# Probability in the film from logarithmic derivatives

Take an even state $\psi(z)$ of a model film with faces at $z=\pm a$, a flat potential inside and an exponential tail outside. In atomic units, $\psi''=2(V-\varepsilon)\psi$, where $\varepsilon$ is the energy of motion along $z$. At fixed in-plane motion, $d\varepsilon=dE$. With a dot for $d/dE$,

$$(\psi\dot\psi'-\dot\psi\psi')'=-2\psi^2,\qquad \psi\dot\psi'-\dot\psi\psi'=\psi^2\,\frac{d}{dE}\frac{\psi'}{\psi}.$$

The bracket vanishes at $z=0$ by symmetry and at infinity by decay. Integrating from each end to the face gives

$$-\frac{d}{dE}\frac{\psi'}{\psi}\bigg|_{\rm film}=\frac{2\int_0^a\psi^2dz}{\psi(a)^2},\qquad \frac{d}{dE}\frac{\psi'}{\psi}\bigg|_{\rm vac}=\frac{2\int_a^\infty\psi^2dz}{\psi(a)^2}.$$

At a level the two solutions join, so these steepnesses stand in the ratio of the probabilities.

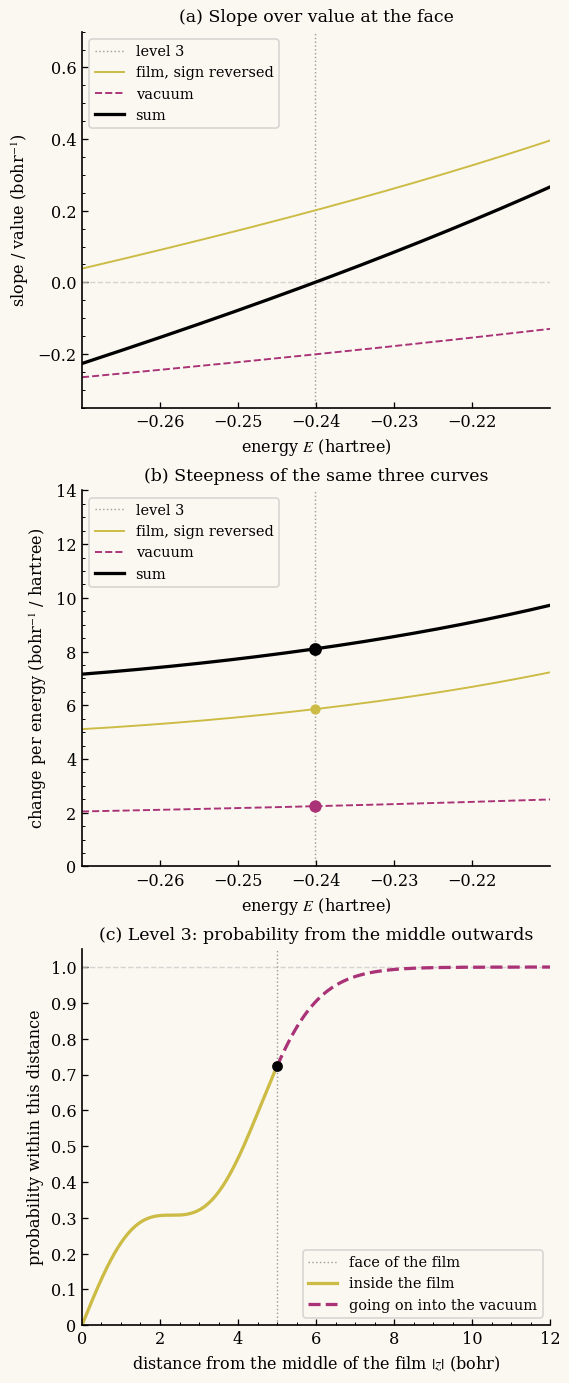

**Test.** The black curve in (a) crosses zero at level 3. On that line in (b), divide the height of the yellow dot by that of the black one. The quotient is the height of the dot in (c), which comes from integrating the density.

The black dot in (b) also predicts a slope. Its height is $S\approx8.1$, so the curve in (c) must pass the face with slope $\psi(a)^2/\int_0^\infty\psi^2dz=2/S\approx0.25$ per bohr. A tangent drawn at the dot confirms it.